The manuscript assigns the O₂ line that starts from $J=0$ to a rotational interval, $2B$, because the expansion of the level formula converges there. I don't think this follows. The plot tests an expansion against a square root; it doesn't test which sign of the root belongs to the $J=0$ level.

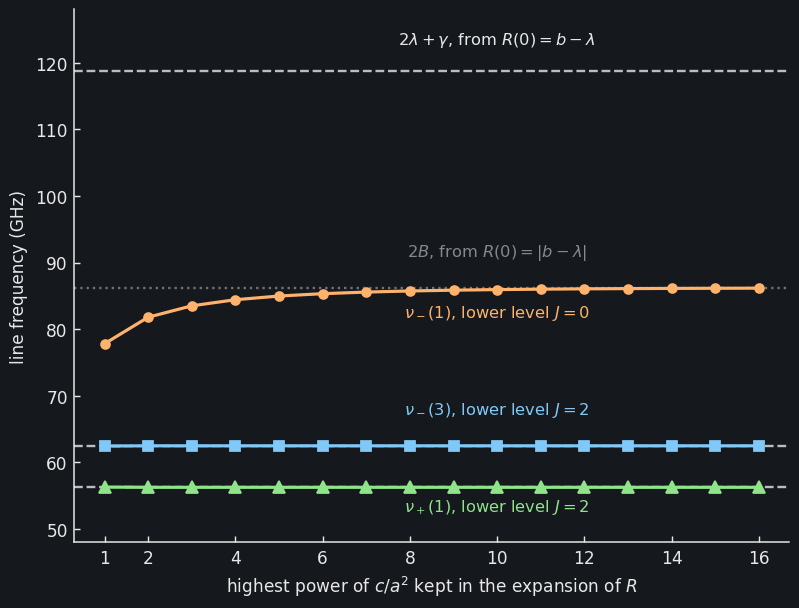

The model contains rotation ($B$), zero-field splitting of the electron spin triplet ($\lambda$) and a small spin-rotation coupling ($\gamma$), with constants chosen to resemble O₂ and no centrifugal distortion. For $J\ge1$, $R$ is half the separation of two coupled levels, so it is positive. The series expands $R=\sqrt{a^2-c}$, with $a=b(2J+1)$, $c=\lambda(2b-\lambda)$ and $b=B-\gamma/2$.

The blue and green markers lie on their dashed lines almost from the start, but both lines begin at $J=2$, where the positive root is correct. They can't vouch for the orange curve. At $J=0$ the root is $\sqrt{(b-\lambda)^2}$, and here $\lambda>b$. The series must then approach $|b-\lambda|$, whichever sign the molecule requires. More terms would only bring the orange points closer to the dotted line.

**Calculation needed.** Please evaluate the $J=0$ level directly, without $R$. It is a single state with no partner to couple to, and its energy is $2B-\tfrac43\lambda-2\gamma$. The upper level of the line, $J=1$ with the same rotational quantum number $N=1$, lies at $2B+\tfrac23\lambda-\gamma$. On subtraction the rotational energy cancels and $2\lambda+\gamma$ remains. Within this model, that selects the upper dashed line.

**Measurement needed.** To test the assignment in the real molecule, I suggest following the line from $^{16}$O₂ to $^{18}$O₂. Both nuclei have zero spin, so the same rotational levels occur. The heavier molecule has $B$ smaller by a factor close to $8/9$, while $\lambda$, an electronic property, should barely change.

- If the line is a rotational interval, it moves down by about 9.6 GHz. On the plot, the dotted line would drop to slightly below the *first* orange point.
- If it is a spin splitting, only the small $\gamma$ term scales with the rotational constant. That changes the frequency by about 0.03 GHz, less than the thickness of the upper dashed line; any slight isotopic change in $\lambda$ would add to this.

Finding the $^{16}$O₂ line near one of the two predicted heights would already favour one assignment. The isotope shift is the stronger test, because it shows which constant sets the frequency without relying on the value of $\lambda$ put into the model. I ask that the assignment to $2B$ be withdrawn unless such a shift is found.